DEFECT PREVALENCE FROM THREE INSPECTORS WITHOUT A REFERENCE

Three inspectors judge the same sites, and each one answers "defect" or "clean". No reference tells which answers are right. The seven problems below recover the fraction of true defects from the way the answers vary together. At each "Stop and predict", write down your own answer before reading the solution.

Notation and premises

• D = 1 for a site with a true defect and D = 0 for a clean site. The defect fraction is v = P(D = 1), with 0 < v < 1.
• Xᵢ = 1 if inspector i flags the site and Xᵢ = 0 otherwise, for i = 1, 2, 3.
• aᵢ = P(Xᵢ = 1 | D = 1) is the detection rate, and bᵢ = P(Xᵢ = 1 | D = 0) is the false-alarm rate. Both are the same for all sites of a class.
• dᵢ = aᵢ − bᵢ is the discrimination of inspector i. It is nonzero for all three.
• Given D, the answers X₁, X₂, X₃ are independent.

The observable moments are the means μᵢ = E[Xᵢ], the pair covariances cᵢⱼ = E[(Xᵢ − μᵢ)(Xⱼ − μⱼ)] for i ≠ j, and the mixed third central moment t = E[(X₁ − μ₁)(X₂ − μ₂)(X₃ − μ₃)].

PROBLEM 1. How far does each class sit from the mean?

Write Yᵢ = Xᵢ − μᵢ. Find the mean of Yᵢ within each class, in terms of v and dᵢ.

Stop and predict: if defects are rare, which class mean lies farther from the overall mean?

Solution. Averaging over the two classes gives

μᵢ = v aᵢ + (1 − v) bᵢ.

Subtract this from each class rate:

E[Yᵢ | D = 1] = aᵢ − μᵢ = (1 − v) dᵢ
E[Yᵢ | D = 0] = bᵢ − μᵢ = −v dᵢ

For v < 1/2 the defect class lies farther away, because 1 − v > v. The two offsets have opposite signs, and their average with weights v and 1 − v is zero, as it must be for a centred variable.

PROBLEM 2. What does a pair of inspectors reveal?

Express cᵢⱼ through v, dᵢ and dⱼ.

Stop and predict: the answers are independent within each class. Does that make their overall covariance zero?

Solution. Within a class, conditional independence turns the mean of a product into a product of means. With the offsets from Problem 1,

E[YᵢYⱼ | D = 1] = (1 − v)² dᵢdⱼ
E[YᵢYⱼ | D = 0] = v² dᵢdⱼ

Weight the classes by v and 1 − v:

cᵢⱼ = v(1 − v)² dᵢdⱼ + (1 − v)v² dᵢdⱼ
  = v(1 − v)[(1 − v) + v] dᵢdⱼ
  = v(1 − v) dᵢdⱼ

The covariance is nonzero, since none of the factors vanishes. It comes from the shared class of the site.

This expression keeps its value when v is replaced by 1 − v. Moreover, the three covariances contain four unknowns: v, d₁, d₂ and d₃. For any other value v′ between 0 and 1, multiplying all three dᵢ by √[v(1 − v)/(v′(1 − v′))] leaves every covariance as it was. The covariances by themselves therefore do not fix v, and one more equation is needed.

PROBLEM 3. What does the triple add?

Express t through v and the three discriminations.

Stop and predict: the offsets of the two classes have opposite signs. What does that do to a product of three of them, and for which v will t vanish?

Solution. Conditional independence now applies to three factors:

E[Y₁Y₂Y₃ | D = 1] = (1 − v)³ d₁d₂d₃
E[Y₁Y₂Y₃ | D = 0] = −v³ d₁d₂d₃

The odd number of factors keeps the minus sign. Averaging over the classes,

t = [v(1 − v)³ − (1 − v)v³] d₁d₂d₃
 = v(1 − v)[(1 − v)² − v²] d₁d₂d₃

The bracket is a difference of squares, equal to [(1 − v) − v][(1 − v) + v] = 1 − 2v. Hence

t = v(1 − v)(1 − 2v) d₁d₂d₃

The third moment vanishes at v = 1/2, where the two classes balance. It measures the asymmetry between the classes, which the covariances lack.

PROBLEM 4. Remove the inspectors from the equations

Combine t with the covariances so that the dᵢ cancel. Then solve for v.

Stop and predict: each dᵢ occurs once in t. How often does it occur in the product c₁₂c₁₃c₂₃, and which power of t matches that?

Solution. Each inspector belongs to two pairs, so each dᵢ occurs twice:

c₁₂c₁₃c₂₃ = [v(1 − v)]³ (d₁d₂d₃)²

This product is positive, whatever the signs of the dᵢ. The matching power is t²:

t² = [v(1 − v)]² (1 − 2v)² (d₁d₂d₃)²

Division gives the central result:

(1 − 2v)² / [v(1 − v)] = t² / (c₁₂c₁₃c₂₃)

Call the right-hand side K and set w = v(1 − v). Since (1 − 2v)² = 1 − 4w, the equation becomes 1 − 4w = Kw, so

w = 1/(4 + K)

From (1 − 2v)² = Kw = K/(4 + K) follow the two roots

v = ½ [1 ± √(K/(4 + K))]

They add up to 1. For K = 0 they merge at v = 1/2.

The premise dᵢ ≠ 0 is needed here. If one inspector had dᵢ = 0, then t and two of the covariances would vanish, and K would have the undefined form 0/0.

PROBLEM 5. Is the remaining ambiguity harmless?

Find all sets of v, aᵢ and bᵢ that share the same seven moments μ₁, μ₂, μ₃, c₁₂, c₁₃, c₂₃ and t. What extra knowledge selects one of them?

Stop and predict: there are two roots for v, and each dᵢ might have either sign. Are there sixteen solutions, or fewer?

Solution. Problem 4 fixes w = v(1 − v). The covariances then give

d₁² = c₁₂c₁₃/(w c₂₃), d₂ = c₁₂/(w d₁), d₃ = c₁₃/(w d₁)

The magnitude of d₁ is fixed and its sign is free. Once that sign is chosen, d₂ and d₃ follow. So does v, from the signed equation of Problem 3:

1 − 2v = t/(w d₁d₂d₃)

The rates follow from Problem 1:

aᵢ = μᵢ + (1 − v)dᵢ, bᵢ = μᵢ − v dᵢ

One free sign means two solutions. To compare them, reverse the sign of d₁. Then d₂, d₃ and the product d₁d₂d₃ also change sign, and 1 − 2v changes sign, so v becomes 1 − v. The new detection rate is

μᵢ + [1 − (1 − v)](−dᵢ) = μᵢ − v dᵢ = bᵢ

and in the same way the new false-alarm rate is aᵢ. The second solution is the first one with the names "defect" and "clean" exchanged. No other ambiguity remains.

Knowing the sign of a single dᵢ settles the names. Suppose that d₁d₂d₃ > 0, as holds when every inspector flags defects more often than clean sites. Define the signed ratio

q = t/√(c₁₂c₁₃c₂₃)

Then q² = K, q has the sign of 1 − 2v, and

v = ½ [1 − q/√(4 + q²)]

At v = 1/2 both solutions have the same v, but their detection and false-alarm rates are still exchanged.

PROBLEM 6. How does a finite sample blur v?

N sites are drawn independently, and the moments are computed from the observed pattern frequencies. Find the standard error of the resulting estimate of v, to first order in the deviations of these frequencies from their probabilities. Take d₁d₂d₃ > 0.

Stop and predict: if a small share ε of the population is replaced by sites with one fixed answer pattern, which of the moments change?

Solution. All of them can change. Let the fixed pattern be x = (x₁, x₂, x₃), and write yᵢ = xᵢ − μᵢ. The probabilities become 1 − ε times the old ones, plus ε for the pattern x. Each mean then moves by εyᵢ.

Keep Yᵢ centred on the old mean. The new covariance is

cᵢⱼ(ε) = (1 − ε)cᵢⱼ + ε yᵢyⱼ − ε² yᵢyⱼ

Its slope at ε = 0 is

γᵢⱼ = yᵢyⱼ − cᵢⱼ

For the third moment, the factors are Yᵢ − εyᵢ. Expanding their product to first order gives the slope

τ = y₁y₂y₃ − t − c₂₃y₁ − c₁₃y₂ − c₁₂y₃

The slope of q follows from the product rule:

η = τ/√(c₁₂c₁₃c₂₃) − (q/2)(γ₁₂/c₁₂ + γ₁₃/c₁₃ + γ₂₃/c₂₃)

Differentiating the formula for v gives dv/dq = −2/(4 + q²)^(3/2). The slope of v toward the pattern x is therefore

ψ(x) = −2η/(4 + q²)^(3/2)

The observed frequencies differ from the probabilities by the average of N such replacements, one for each sampled site. To first order, the error of v is the average of ψ over the sampled sites. Each γᵢⱼ and τ has mean zero over the population, so ψ has mean zero too. For independent sites the variances add, and

standard error of v = √(E[ψ²]/N)

PROBLEM 7. Three image classifiers on photomask defects

Three image classifiers each judge 10000 candidate sites on photomask images. The sites are drawn independently, and the premises at the start are taken to hold. In this constructed exercise, the answer patterns (X₁, X₂, X₃) occur with these counts:

(1,1,1): 1241
(1,1,0): 338
(1,0,1): 251
(1,0,0): 379
(0,1,1): 190
(0,1,0): 742
(0,0,1): 566
(0,0,0): 6293

Classifier 1 is known to flag defects more often than clean sites. Estimate the defect fraction, its standard error and the rates of all three classifiers.

Stop and predict: will the defect fraction lie above or below the fractions of sites that the classifiers flag?

Solution.

Step 1: the moments. Divide the counts by their total and use these frequencies in place of probabilities. The flagged fractions are

μ₁ = 0.221, μ₂ = 0.251, μ₃ = 0.225

The central moments are

c₁₂ = 0.1024
c₁₃ = 0.09954
c₂₃ = 0.08665
t = 0.04447

Step 2: the names of the classes. All three covariances are positive, so d₁, d₂ and d₃ share one sign. The knowledge about classifier 1 makes that sign positive, and the signed formula of Problem 5 applies.

Step 3: the defect fraction. The ratio is K = 2.238, and its signed root is q = 1.496. Hence

v = ½ [1 − q/√(4 + q²)] = 0.201

The estimated number of defects among the judged sites is Nv = 2005.

Step 4: the standard error. Evaluate ψ for the eight patterns and average ψ² with the observed frequencies. The estimated standard error of v is 0.0048.

Step 5: the classifiers. The formulas of Problem 5 give these estimates:

Classifier | detection rate a | false-alarm rate b
1 | 0.906 | 0.0491
2 | 0.847 | 0.102
3 | 0.804 | 0.0795

All six rates lie between 0 and 1, so the solution is admissible.

Step 6: the prediction. The defect fraction lies below all three flagged fractions. The mean from Problem 1 explains why:

μᵢ − v = (1 − v)bᵢ − v(1 − aᵢ)

The first term is the share of sites with a false alarm, and the second is the share with a missed defect. For each classifier here, false alarms outnumber missed defects.

Step 7: the rejected solution. Without the knowledge about classifier 1, the same counts would also allow v = 0.799. Classifier 1 would then flag a fraction 0.0491 of the defects and 0.906 of the clean sites.

The defect fraction v is varied along the curve of (1 − 2v)²/[v(1 − v)], while K is held at its value from the counts, 2.238. The curve meets this level at two values of v, placed symmetrically about v = 1/2, so K alone cannot tell the accepted solution from the rejected one.

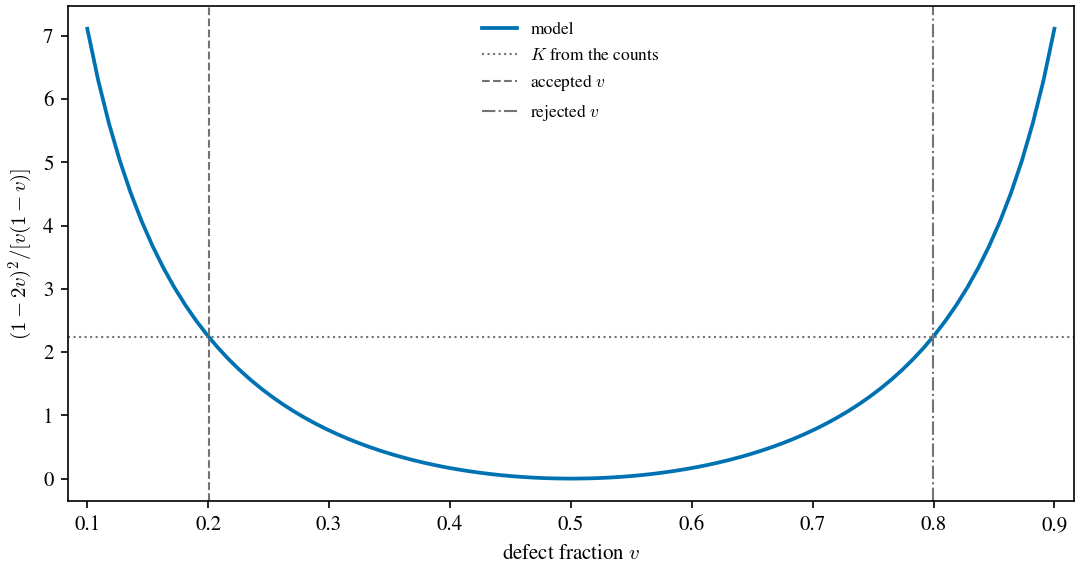

Step 8: what the fit can prove. Put the estimates back into the model. The expected count of the pattern (1,1,1), for example, is

N[v a₁a₂a₃ + (1 − v)b₁b₂b₃] = 1241

This equals the observed count, and the other seven patterns agree as well. The reason is that the seven moments, together with the total, determine all eight frequencies, and the seven parameters were chosen to match those moments. The agreement checks the algebra. It gives no test of conditional independence, which remains a premise of the estimated defect fraction 0.201.